Dear colleague,

In the steady state, and with no release from the walls, the ratio of product impurity to feed impurity in your continuous still is fixed by three numbers: how much liquid you bleed from the pot, how readily the impurity evaporates, and how much pot liquid is carried over as droplets. The bleed matters because whatever stays behind in the pot accumulates until it leaves by some route. Below I derive the product-to-feed impurity ratio, its form for an involatile metal, and the waiting time before a sample represents the steady state. The example at the end is aluminium in hydrofluoric acid.

## Premises and conventions

"Acid" means hydrogen fluoride and water together, and "impurity" means dissolved aluminium in whatever chemical form it takes. All impurity contents are mass fractions, that is, mass of aluminium per total mass of the stream. All flows are mass flows.

1. Feed enters at a constant rate $F$ with impurity fraction $x_F>0$. A fraction $b$ of it, with $0<b<1$, is withdrawn as liquid from the pot. The rest leaves as product, and the mass $M$ in the pot stays constant.
2. The pot is well mixed, with impurity fraction $x$. The bleed and the entrained droplets both have this composition.
3. The vapour that reaches the product has impurity fraction $Kx$, with $K\ge 0$ constant. This $K$ is the volatility ratio.
4. A fraction $e$ of the product mass, with $0\le e<1$, arrives as entrained liquid. The remaining fraction $1-e$ arrives as vapour and is condensed completely. "Product" means what is collected, so condensate or droplets that fall back into the pot are not counted in it.
5. The walls neither release nor retain aluminium. I relax the first half of this premise in a later section.

Evaporation below the boiling point enters through the values of $K$ and $e$. The balances themselves contain no temperature.

## From pot to product

Premise 1 fixes the flows. The bleed is $bF$, and since the pot mass is constant, the product flow is

$$P=F-bF=(1-b)F .$$

Take a mass $m$ of product. By premise 4, a mass $(1-e)m$ came over as vapour and $em$ as droplets. By premises 2 and 3, these carry aluminium masses $(1-e)mKx$ and $emx$. Adding them and dividing by $m$ gives the product's impurity fraction

$$y=K_e x,\qquad K_e=K(1-e)+e .$$

The quantity $K_e$ is an effective volatility ratio. An involatile impurity has $K_e=e$.

A rearrangement will be useful:

$$1-K_e=(1-K)(1-e).$$

Since $1-e>0$, the effective ratio is below 1 exactly when $K$ is below 1.

## The steady balance

In the steady state, aluminium enters with the feed as fast as it leaves with the bleed and the product:

$$Fx_F=bFx+(1-b)Fy .$$

Divide by $F$ and insert $y=K_ex$:

$$x_F=\left[b+(1-b)K_e\right]x .$$

Call the bracket $D$. It is positive, because $b>0$ and $K_e\ge 0$, so we may divide by it:

$$\frac{x}{x_F}=\frac1D,\qquad D=b+(1-b)K_e .$$

Multiplying by $y/x=K_e$ gives the product-to-feed ratio, which I call $R$:

$$\boxed{R=\frac{y}{x_F}=\frac{K_e}{b+(1-b)K_e},\qquad K_e=K(1-e)+e}$$

The balance also shows where the aluminium goes. A fraction $b/D$ of what enters leaves with the bleed, and a fraction $(1-b)K_e/D$ leaves with the product. The two add to 1 by the definition of $D$.

## What the bleed does

Collecting the terms in $b$ gives

$$D=K_e+b(1-K_e),\qquad R=\frac{K_e}{K_e+b(1-K_e)} .$$

Differentiate with respect to $b$ at fixed $K_e$:

$$\frac{dR}{db}=-\frac{K_e(1-K_e)}{\left[K_e+b(1-K_e)\right]^2}.$$

For $0<K_e<1$ the derivative is negative, so a larger bleed gives a purer product. In this range $D$ lies between $K_e$ and 1, and therefore

$$K_e<R<1 .$$

The two ends of this interval have simple meanings.

- As $b\to0$, $R\to1$. Without a bleed, the product is the only exit for aluminium. The pot concentrates until the product carries away all that the feed brings in, and the steady product is as impure as the feed.
- As $b\to1$, $R\to K_e$. The pot then has the composition of the feed, and the still gives its full single-stage separation on a vanishing product flow.

If $K=1$, then $K_e=1$ and $R=1$ for every bleed. If $K>1$, then $K_e>1$, and

$$K_e-D=b(K_e-1)>0$$

shows that $R>1$: the product is less pure than the feed. In the formal limit of large $K_e$, $R$ tends to $1/(1-b)$, which means that all the aluminium leaves in the smaller product stream.

You may prefer to choose the purity and ask for the bleed. For a target ratio $R$ between $K_e$ and 1, multiply out the second form of the result:

$$RK_e+Rb(1-K_e)=K_e .$$

Solving for $b$ gives

$$b=\frac{K_e(1-R)}{R(1-K_e)} .$$

A target below $K_e$ would require $b>1$, so this still cannot meet it at any bleed.

Halving $R$ requires doubling $D$. Writing $b_2$ for the new bleed,

$$K_e+b_2(1-K_e)=2K_e+2b(1-K_e),$$

and hence

$$b_2=2b+\frac{K_e}{1-K_e},$$

provided that this value is below 1.

## An involatile metal

Set $K=0$. Then $K_e=e$, and

$$R=\frac{e}{b+(1-b)e}.$$

To see what is lost by writing $e/b$ instead, divide the short form by the full one, for $e>0$:

$$\frac{e/b}{R}=\frac{b+(1-b)e}{b}=1+\frac{(1-b)e}{b}.$$

The short form is too large by the relative amount $(1-b)e/b$, which is smaller than $e/b$. Thus, for $e\ll b$,

$$R\simeq\frac eb .$$

The two factors have separate origins. The pot is concentrated by about $1/b$ relative to the feed, and the droplets bring a fraction $e$ of that concentrated liquid into the product. With $K=0$, the vapour brings none.

## How long to wait

For the start-up, add one premise: the aluminium held in the vapour space and condenser is neglected, so that the product follows the pot without delay. The aluminium in the pot is $Mx$, and its balance is

$$M\frac{dx}{dt}=Fx_F-bFx-(1-b)FK_ex=F(x_F-Dx).$$

The steady value is $x_F/D$. Let $u=x-x_F/D$ be the departure from it. Substitution gives

$$\frac{du}{dt}=-\frac{u}{\tau},\qquad \tau=\frac{M}{FD},$$

so $u$ decays as $\exp(-t/\tau)$. Since $\tau>0$, the pot approaches the steady state from any starting composition.

Suppose that the pot is first filled with feed, so $x(0)=x_F$. Then

$$\frac{x(t)}{x_F}=\frac1D+\left(1-\frac1D\right)\exp(-t/\tau).$$

Multiplication by $K_e$ gives the product:

$$\frac{y(t)}{x_F}=R-(R-K_e)\exp(-t/\tau).$$

The first product has the ratio $K_e$, and later product tends towards $R$. For $0<K_e<1$, an early sample is therefore purer than the steady product, by a factor of $R/K_e=1/D$ at the very start.

The relative shortfall from the steady value is

$$1-\frac{y(t)}{Rx_F}=\left(1-\frac{K_e}{R}\right)\exp(-t/\tau)=(1-D)\exp(-t/\tau).$$

It has fallen to a chosen fraction $\delta$, with $0<\delta<1-D$, at the time

$$t_\delta=\tau\ln\frac{1-D}{\delta}.$$

A small bleed has two costs here: it raises $R$, and through the smaller $D$ it lengthens $\tau$.

## Reading the still from your samples

Sample the product and the bleed in the steady state. Their ratio is $y/x=K_e$, whatever the feed contains. This number alone does not separate evaporation from entrainment, and changing $b$ at fixed $K$ and $e$ does not help, because $R$ contains them only in the combination $K_e$. A second solute with $K=0$ resolves the ambiguity. Its product-to-bleed ratio is $e$, and the aluminium then gives

$$K=\frac{K_e-e}{1-e}.$$

Now let the walls release aluminium into the pot at a constant rate $G$, and define $g=G/(Fx_F)$. The source adds to the feed term, so the steady balance becomes

$$Fx_F(1+g)=FDx .$$

With $y=K_ex$ and $K_e>0$, it follows that

$$\frac{x_F}{y}=\frac{D}{K_e(1+g)}=\frac{1}{1+g}\left[1+b\left(\frac1{K_e}-1\right)\right].$$

Plot $x_F/y$ against $b$, with $F$, $x_F$, $G$, $K$ and $e$ held fixed. The result is a straight line whose intercept at $b=0$ is $1/(1+g)$. An intercept of 1 means no release into the pot, and a lower one measures $g$. The slope divided by the intercept is $1/K_e-1$, which is free of $g$ and can be compared with the directly sampled $y/x$.

## Aluminium in hydrofluoric acid

Take a model fluoropolymer still with no wall release, so $g=0$. The pot is first filled with feed, and the still then runs without interruption. The pot holds 2 kg of acid and is fed at 0.05 g/s. The feed contains 10 ng of aluminium per gram, and the bleed fraction is $b=$ 0.1. I assume an involatile impurity, $K=$ 0, and an assumed entrained fraction $e=$ 0.0001. The results below therefore belong to this model still.

The effective volatility ratio equals $e$, and the denominator is $D=$ 0.10009. The full formula gives

$R=$ 9.991 × 10⁻⁴,

while the short form $e/b$ gives 0.001000. Their relative difference is $(1-b)e/b=$ 9.0 × 10⁻⁴.

Bleed fraction $b$ is varied in the plot, at fixed $K=$ 0 and $e=$ 0.0001, to compare the full ratio $R$ with the short form $e/b$. The two curves run together at bleeds well above $e$. Towards smaller bleeds they part near $b=e$, where the full ratio levels off towards 1 while the short form keeps rising.

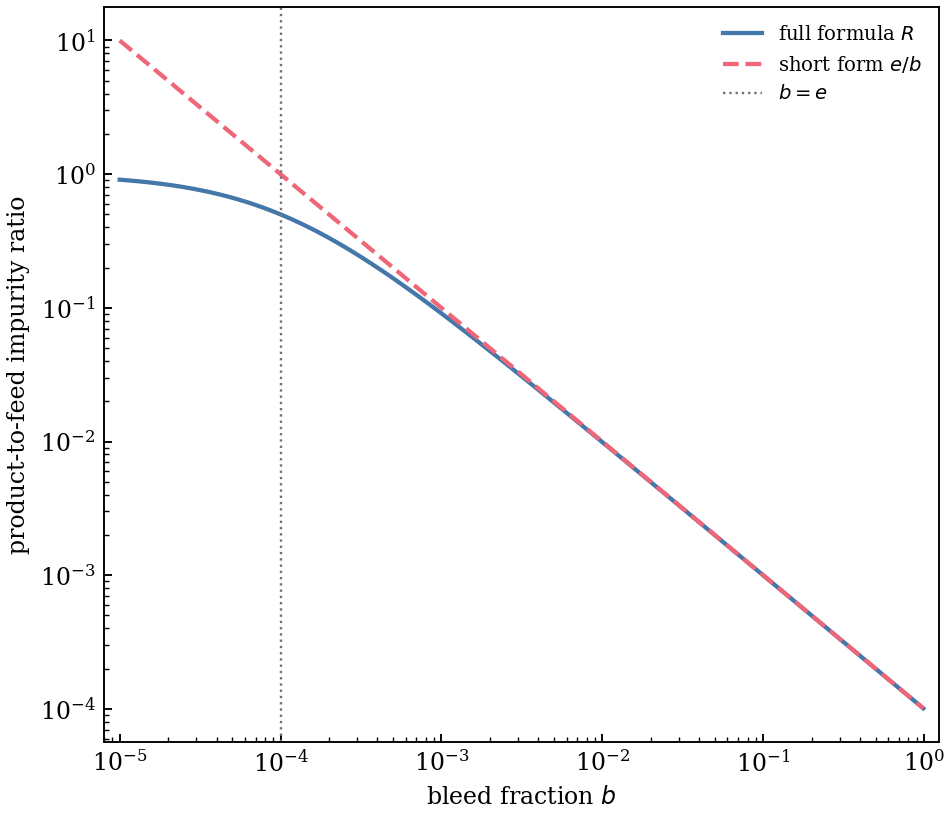

| Stream | Aluminium content |
|---|---|
| Feed | 10 ng/g |
| Pot and bleed, steady | 99.9 ng/g |
| Product, first drops | 1 pg/g |
| Product, steady | 9.99 pg/g |

The first drops are purer than the steady product by a factor of 9.99. The time constant is $\tau=$ 4.63 days. For the product to come within a fraction $\delta=$ 0.01 of its steady value, you must wait 20.8 days.

To halve the steady aluminium content at the same $e$, raise the bleed fraction to 0.2001. The product flow then falls from 0.0450 g/s to 0.0400 g/s. Halving $e$ at the original bleed would instead give $R=$ 4.998 × 10⁻⁴, with no loss of product flow.